Exposure latitude lost to resist diffusion: inferring the blur from latitude data

Data and task

The exposure latitude E is the full range of dose over which the line width stays within a fraction ±δ of its target, divided by the dose that prints the target. Here δ = 10 %, and the target is equal lines and spaces, a width of half the pitch p.

The following values were made for this exercise and stand for EUV exposures of a model tin-oxide resist. Each latitude has an independent standard error σ = 0.2 percentage points, rounding included. The pitches and δ are taken as free of error.

i | p (nm) | E (%)
1 | 20 | 20.9
2 | 24 | 21.9
3 | 28 | 23.0
4 | 40 | 24.3
5 | 56 | 24.6

We want the diffusion blur s, the image contrast C and the latitude that diffusion costs at the 28 nm pitch, each with its error.

Premises

• The two-beam image has an intensity proportional to 1 + C cos(2πx/p), with x across the lines. The contrast, 0 < C ≤ 1, is the same at all pitches and depths.
• The latent image is proportional to the local dose, whose mean over a period is D.
• Diffusion convolves the latent image with a normalised Gaussian of standard deviation s along x, independent of dose and pitch.
• The model resist is negative in tone: it remains where the diffused image, in dose units, exceeds a threshold Dₜ.

From parameters to latitude

Put k = 2π/p. A displacement t turns cos kx into cos kx cos kt + sin kx sin kt. Over the Gaussian, sin kt averages to zero and cos kt to exp(−k²s²/2). The diffused image is therefore D[1 + C′ cos kx], with

C′ = C exp(−2π²s²/p²).   (1)

A line of width w has its edges at x = ±w/2, so D[1 + C′ cos(πw/p)] = Dₜ. The target w = p/2 prints at D = Dₜ. At the limits w = (1 ± δ)p/2 the cosine equals ∓sin(πδ/2), and the doses are Dₜ/(1 ∓ a), where a = C′ sin(πδ/2). Their difference divided by Dₜ is

E = 2a/(1 − a²).   (2)

To first order in δ this becomes

E ≈ πδC exp(−2π²s²/p²),   (3)

with πδ = π/10 for our tolerance. The inversion uses (2).

From latitude to parameters

One latitude fixes C′, which does not separate C from s. Several pitches do. The positive root of (2) is a = E/[1 + √(1 + E²)], with E as a fraction. Defining y = ln[a/sin(πδ/2)], u = 2π²/p² and v = s² turns (1) into a straight line:

y = ln C − vu.   (4)

Errors are propagated to first order. Since dy = da/a, equation (2) gives

g ≡ dE/dy = 2a(1 + a²)/(1 − a²)² = E√(1 + E²).

Each yᵢ thus has the error σ/gᵢ and the weight qᵢ = gᵢ²/σ², which we evaluate at the data and hold fixed. Let W = Σqᵢ, let ū and ȳ be the weighted means, and let S = Σqᵢ(uᵢ − ū)². Minimising χ² = Σqᵢ(yᵢ − ln C + vuᵢ)² gives

v = −Σqᵢ(uᵢ − ū)yᵢ/S,   ln C = ȳ + vū.   (5)

How the errors carry through

Both ȳ and v are linear in the independent yᵢ, whose variances are 1/qᵢ. Summing squared coefficients times variances gives var(ȳ) = 1/W and var(v) = 1/S. Their covariance is proportional to Σqᵢ(uᵢ − ū), which is zero. With ds = dv/(2s),

σ(s) = 1/(2s√S),   σ(C) = C√(1/W + ū²/S).   (6)

Raising the single latitude Eᵢ by σ shifts s by

Δsᵢ = −gᵢ(uᵢ − ū)/(2sσS),

and the squares of these shifts add up to σ(s)².

Results

In the table, Ê is the latitude from (1) and (2) with the fitted parameters.

i | u (nm⁻²) | y | σ/g | Ê (%) | Δs (nm)
1 | 0.04935 | -0.4142 | 0.0094 | 20.82 | -0.044
2 | 0.03427 | -0.3685 | 0.0089 | 22.11 | -0.019
3 | 0.02518 | -0.3207 | 0.0085 | 22.92 | -0.003
4 | 0.01234 | -0.2672 | 0.0080 | 24.13 | 0.022
5 | 0.00629 | -0.2552 | 0.0079 | 24.72 | 0.035

The sums are W = 6.96 × 10⁴, ū = 0.0235 nm⁻², ȳ = -0.3175 and S = 15.8 nm⁻⁴. Equations (5) and (6) yield v = 3.89 nm² and

s = 1.97 ± 0.06 nm,   C = 0.798 ± 0.006,

with χ² = 2.5 for 3 degrees of freedom. The 28 nm point moves s least, because its u lies closest to ū.

Latitude lost at the 28 nm pitch

Diffusion multiplies the contrast by 0.907. The fitted latitude is Ê₃ = 22.92 %, for which the first-order form (3) gives 22.72 %. With s = 0 and the same C, equation (2) gives E₀ = 25.35 %.

These two fitted latitudes belong to y = ȳ − v(u₃ − ū) and y = ȳ + vū. With ĝ₃ and g₀ the values of g at Ê₃ and E₀, the loss L = E₀ − Ê₃ has the variance

σ(L)² = (g₀ − ĝ₃)²/W + [g₀ū + ĝ₃(u₃ − ū)]²/S.

Hence L = 2.43 ± 0.16 percentage points, or 9.6 % of the latitude without diffusion.

The gap between the fitted latitude and the diffusion-free level E₀ widens quickly as the pitch shrinks; at the marked 28 nm pitch it is the loss L. The figure shows the five data points and the latitude from (1) and (2) against pitch, with s = 1.97 nm, C = 0.798 and δ = 10 % held fixed. The first-order form (3), drawn with the same parameters, runs slightly below the fit throughout.

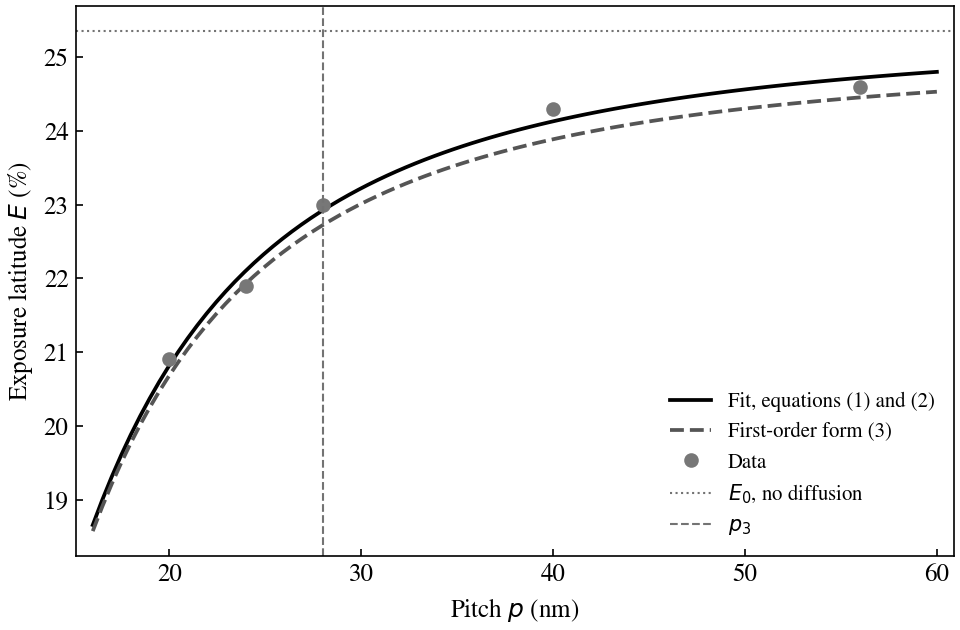

An error that χ² cannot reveal

Suppose the optical image carries its own Gaussian blur of deviation b, contrary to the first premise. The two attenuation factors multiply, so (4) keeps its form with v = s² + b², and χ² is unchanged. An assumed b = 1 nm lowers the inferred diffusion blur to √(v − b²) = 1.70 nm, a shift of 4.3 times σ(s). Without separate knowledge of b, the fitted √v estimates an upper bound on s.